\section*{Bilinear expansion, Rayleigh sum rules and the effective lifetime of a wafer}

\subsection*{General result}

Let $Lu=-(pu')'+qu$ act on a finite interval $[a,b]$ with real, separated, homogeneous boundary conditions. The functions $p$, $p'$, $q$, $w$ are real and continuous, with $p>0$ and $w>0$. The eigenvalues of $Lu_n=\lambda_n wu_n$ are taken to be positive, $0<\lambda_1<\lambda_2<\dots$, and the real eigenfunctions obey $\int_a^b wu_mu_n\,dx=\delta_{mn}$. For $z$ outside the spectrum, $G$ solves $(L-zw)G=\delta(x-s)$ under the same boundary conditions. Then
\begin{equation}\label{bil}
G(x,s;z)=\sum_{n=1}^\infty\frac{u_n(x)u_n(s)}{\lambda_n-z}.
\end{equation}
The sums $T_j=\sum_n\lambda_n^{-j}$ satisfy
\begin{equation}\label{sums}
T_1=\int_a^b w(x)G(x,x;0)\,dx,\qquad
T_2=\int_a^b\!\!\int_a^b w(x)w(s)G(x,s;0)^2\,dx\,ds,
\end{equation}
and they enclose the lowest eigenvalue:
\begin{equation}\label{bounds}
T_2^{-1/2}<\lambda_1<T_1/T_2.
\end{equation}

\subsection*{Results for a wafer}

\paragraph{Model and scales.} A wafer occupies $|x|\le W/2$. Its diffusivity $D$, bulk lifetime $\tau_b$ and surface recombination velocity $S$, equal on both faces, are positive constants. The excess carrier density $N$, initially positive, decays according to
\begin{equation}\label{model}
\partial_tN=D\,\partial_x^2N-N/\tau_b,\qquad
\mp D\,\partial_xN=SN\quad\text{at }x=\pm W/2.
\end{equation}
The effective lifetime $\tau_{\rm eff}$ is the late-time decay constant of the thickness average of $N$. Four parameters with two dimensions, length and time, leave two dimensionless groups. With $t_D=W^2/(4D)$, $t_S=W/(2S)$ and $\ell=\sqrt{D\tau_b}$, they are
\begin{equation}
\beta=\frac{t_D}{t_S}=\frac{SW}{2D},\qquad
\gamma=\frac{t_D}{\tau_b}=\Bigl(\frac{W}{2\ell}\Bigr)^2 .
\end{equation}
The lifetime is given by
\begin{equation}\label{life}
\frac1{\tau_{\rm eff}}=\frac1{\tau_b}+\frac1{\tau_s},\qquad
\tau_s=\frac{t_D}{k_1^2},\qquad k_1\tan k_1=\beta,\quad 0<k_1<\frac\pi2 .
\end{equation}

\paragraph{Bounds.} For every $\beta>0$ the surface lifetime obeys $\tau_-<\tau_s<\tau_+$, where
\begin{equation}\label{pm}
\tau_+=\Bigl(t_S^2+\tfrac23t_St_D+\tfrac16t_D^2\Bigr)^{1/2},\qquad
\tau_-=\frac{\tau_+^2}{t_S+t_D/2}.
\end{equation}
The ratio $\tau_+/\tau_s$ stays below $\pi^2/(4\sqrt6)\approx$ 1.0073.

\paragraph{Limits in $\beta$.} In the surface-limited regime, $\beta\ll1$,
\begin{equation}\label{small}
\tau_s=\frac{W}{2S}+\frac{W^2}{12D}+\frac{SW^3}{360D^2}+O(t_D\beta^2).
\end{equation}
In the diffusion-limited regime, $\beta\gg1$,
\begin{equation}\label{large}
\tau_s=\frac{(W+2D/S)^2}{\pi^2D}\Bigl[1-\frac{\pi^2}{6\beta^3}+O(\beta^{-4})\Bigr].
\end{equation}
The leading terms $W/(2S)$ and $W^2/(\pi^2D)$ cross at
\begin{equation}\label{cross}
\beta_c=\pi^2/4,\qquad S_c=\frac{\pi^2D}{2W}.
\end{equation}
Between the limits the scaling is set by one exponent $\sigma$, which falls from 1 to 0 as $\beta$ grows:
\begin{equation}\label{sigma}
d\ln\tau_s=-\sigma\,d\ln S+(2-\sigma)\,d\ln W-(1-\sigma)\,d\ln D,\qquad
\sigma=\frac{2}{1+2k_1/\sin2k_1}.
\end{equation}

\paragraph{Limits in $\gamma$.} With $r=\tau_s/\tau_b=\gamma/k_1^2$,
\begin{equation}\label{bulk}
\tau_{\rm eff}=\tau_s\,[1-r+O(r^2)]\quad(r\ll1),\qquad
\tau_{\rm eff}=\tau_b\,[1-r^{-1}+O(r^{-2})]\quad(r\gg1).
\end{equation}
For $W<\pi\ell$ the bulk and surface rates are equal at
\begin{equation}\label{sx}
S_\times=\frac D\ell\tan\frac{W}{2\ell}.
\end{equation}
For $W\ge\pi\ell$ the bulk rate is the larger at every finite $S$.

\paragraph{Limits in thickness.} At fixed $S$, $D$ and $\tau_b$,
\begin{equation}\label{thick}
\tau_{\rm eff}=
\begin{cases}
\dfrac{W}{2S}+\Bigl(\dfrac1{12D}-\dfrac1{4S^2\tau_b}\Bigr)W^2+O(W^3), & W\to0,\\[2ex]
\tau_b\Bigl[1-\dfrac{\pi^2\ell^2}{W^2}+O(W^{-3})\Bigr], & W\to\infty .
\end{cases}
\end{equation}

\subsection*{Proof of the general result}

By the Sturm--Liouville theorem the $u_n$ are complete with weight $w$. Multiply the equation for $G$ by $u_n$ and integrate twice by parts. The boundary terms cancel because both functions obey the same conditions, leaving
\begin{equation}
(\lambda_n-z)\int_a^b w(x)u_n(x)G(x,s;z)\,dx=u_n(s).
\end{equation}
These are the coefficients in \eqref{bil}, which therefore converges in the mean. The kernel $\sqrt{w(x)w(s)}\,G(x,s;0)$ is continuous and symmetric, with positive eigenvalues $1/\lambda_n$, so Mercer's theorem makes the convergence absolute and uniform at $z=0$. This extends to any $z$ outside the spectrum, since $\lambda_n/|\lambda_n-z|$ is bounded in $n$.

Setting $s=x$, $z=0$ and integrating with weight $w$ gives $T_1$. Parseval's identity gives $\int w(x)G(x,s;0)^2dx=\sum_n u_n(s)^2/\lambda_n^2$, and a second weighted integration gives $T_2$. Finally, $\lambda_n>\lambda_1>0$ for $n\ge2$ implies $\lambda_1^{-2}<T_2<T_1/\lambda_1$, which is \eqref{bounds}.

\subsection*{Proof of the wafer results}

\paragraph{Spectrum.} The odd part of $N$ has zero average, so the even modes suffice. With $\xi=2x/W$, separation of \eqref{model} gives modes $u_n(\xi)\exp[-(\gamma+\lambda_n)t/t_D]$, where
\begin{equation}
-u''=\lambda u\quad(0\le\xi\le1),\qquad u'(0)=0,\qquad u'(1)+\beta u(1)=0 .
\end{equation}
Here $p=w=1$ and $q=0$. The eigenvalues are positive because $\lambda\int u^2d\xi=\int u'^2d\xi+\beta u(1)^2$. Thus $u_n\propto\cos k_n\xi$ and $\lambda_n=k_n^2$, with $k_n\tan k_n=\beta$, or equivalently
\begin{equation}\label{phase}
f(k_n)=(2n-1)\frac\pi2,\qquad f(k)=k+\arctan\frac k\beta .
\end{equation}
The first mode has no zero, so it is present in any positive initial density and contributes to the average. It decays most slowly, which proves \eqref{life}.

\paragraph{Sum rules.} At $z=0$ the Green's function is piecewise linear, obeys both boundary conditions and has a slope jump of $-1$ at $\xi=\eta$:
\begin{equation}
G(\xi,\eta;0)=1+\frac1\beta-\max(\xi,\eta).
\end{equation}
Equation \eqref{sums} yields
\begin{equation}
T_1=\frac1\beta+\frac12,\qquad
T_2=2\int_0^1\xi\Bigl(1+\frac1\beta-\xi\Bigr)^2d\xi=\frac1{\beta^2}+\frac2{3\beta}+\frac16 .
\end{equation}
Inverting \eqref{bounds} gives \eqref{pm}, with $\tau_+=t_D\sqrt{T_2}$ and $\tau_-=t_DT_2/T_1$.

For $k>0$ the function $f$ is increasing and strictly concave, and $f(0)=0$. Hence $f((2n-1)k_1)<(2n-1)f(k_1)=f(k_n)$ for $n\ge2$, so $k_n>(2n-1)k_1$. The uniform bound follows:
\begin{equation}
\Bigl(\frac{\tau_+}{\tau_s}\Bigr)^2=\sum_{n=1}^\infty\Bigl(\frac{k_1}{k_n}\Bigr)^4<\sum_{n=1}^\infty\frac1{(2n-1)^4}=\frac{\pi^4}{96}.
\end{equation}

\paragraph{Small $\beta$.} The series of the cotangent gives
\begin{equation}
\frac1\beta=\frac{\cot k_1}{k_1}=\frac1{\lambda_1}-\frac13-\frac{\lambda_1}{45}+O(\lambda_1^2).
\end{equation}
Therefore $\lambda_1=\beta+O(\beta^2)$ and $1/\lambda_1=1/\beta+1/3+\beta/45+O(\beta^2)$, which is \eqref{small}. The bounds expand as $\sqrt{T_2}=1/\beta+1/3+\beta/36+O(\beta^2)$ and $T_2/T_1=1/\beta+1/6+O(\beta)$, so both close on $\tau_s$:
\begin{equation}
\frac{\tau_+}{\tau_s}=1+\frac{\beta^2}{180}+O(\beta^3),\qquad
\frac{\tau_-}{\tau_s}=1-\frac\beta6+O(\beta^2).
\end{equation}

\paragraph{Large $\beta$.} Expanding the arctangent in \eqref{phase} gives
\begin{equation}
k_1\Bigl(1+\frac1\beta\Bigr)=\frac\pi2+\frac{k_1^3}{3\beta^3}+O(\beta^{-5})
=\frac\pi2\Bigl[1+\frac{\pi^2}{12\beta^3}+O(\beta^{-4})\Bigr].
\end{equation}
Inserting this in $\tau_s=t_D/k_1^2$ proves \eqref{large}. Through order $\beta^{-2}$, a finite $S$ thus acts as a perfectly absorbing face moved outward by $D/S$. As $\beta\to\infty$, $\tau_+/\tau_s\to\pi^2/(4\sqrt6)$ and $\tau_-/\tau_s\to\pi^2/12$.

\paragraph{Crossovers.} Differentiating $\beta=k_1\tan k_1$ gives $d\ln\beta/d\ln k_1=1+2k_1/\sin2k_1$, which rises from 2 to infinity. With $\sigma=d\ln\lambda_1/d\ln\beta$ and $\tau_s=W^2/(4D\lambda_1)$, this proves \eqref{sigma}. The midpoint $\sigma=1/2$ requires $2k_1=3\sin2k_1$, that is $\beta=$ 2.476, compared with $\beta_c=$ 2.467. At $\beta_c$ the lifetime $\tau_s$ is 1.90 times either leading term.

Equation \eqref{bulk} consists of the two geometric expansions of $\tau_{\rm eff}=\tau_s/(1+r)$. The rates are equal when $k_1=\sqrt\gamma=W/(2\ell)$. For $W<\pi\ell$, \eqref{life} turns this into \eqref{sx}; otherwise $k_1<\pi/2\le\sqrt\gamma$ and $r>1$. Since $\beta\propto W$, inserting \eqref{small} in the first expansion of \eqref{bulk} and \eqref{large} in the second gives \eqref{thick}.

\subsection*{Numbers for a model silicon wafer}

Take $W=$ 750 $\mu$m, with the assumed parameters $D=$ 30 cm$^2$/s and $\tau_b=$ 1 ms; the results are those of this model. Then $t_D=$ 46.9 $\mu$s, $\ell=$ 1.73 mm and $\gamma=$ 0.0469. Equations \eqref{life} and \eqref{pm} give the following times, in $\mu$s.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$S$ (cm/s) & $\beta$ & $\tau_-$ & $\tau_s$ & $\tau_+$ & $\tau_{\rm eff}$\\
\hline
10 & 0.0125 & 3758 & 3766 & 3766 & 790.2\\
100 & 0.125 & 383.3 & 390.8 & 390.8 & 281.0\\
1000 & 1.25 & 48.32 & 54.11 & 54.26 & 51.33\\
10000 & 12.5 & 18.30 & 22.14 & 22.30 & 21.66\\
100000 & 125 & 15.88 & 19.30 & 19.44 & 18.94\\
\hline
\end{tabular}
\end{center}

The expansion \eqref{small} gives 390.8 $\mu$s for $\tau_s$ in the second row, and \eqref{large} gives 22.14 $\mu$s in the fourth.

Here $W<\pi\ell$, and the crossovers \eqref{sx} and \eqref{cross} lie at $S_\times=$ 38.1 cm/s and $S_c=$ 1970 cm/s. Because $S_\times<S_c$, increasing $S$ passes through three regimes. Below $S_\times$ bulk recombination supplies the larger rate. Between $S_\times$ and $S_c$ the decay is surface-limited. Above $S_c$ it is diffusion-limited, and as $S\to\infty$ the effective lifetime falls to $(1/\tau_b+\pi^2D/W^2)^{-1}=$ 18.6 $\mu$s.

Adding the bulk and surface rates as in \eqref{life} produces all three regimes, as the plot of $\tau_{\rm eff}$ and $\tau_s$ against $S$ shows for $W=$ 750 $\mu$m, $D=$ 30 cm$^2$/s and $\tau_b=$ 1 ms. The surface lifetime follows $W/(2S)$ at small $S$, crosses $\tau_b$ at $S_\times$, and levels off at $W^2/(\pi^2D)$ beyond $S_c$, where the two leading terms meet. The effective lifetime stays below both $\tau_b$ and $\tau_s$, approaching the first for $S\ll S_\times$ and the second for $S\gg S_\times$.

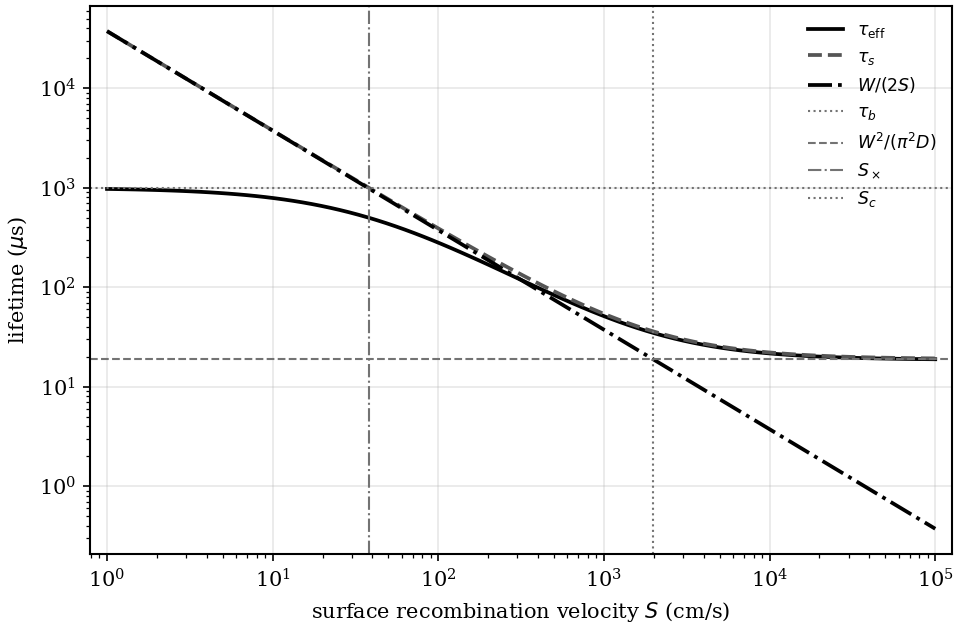

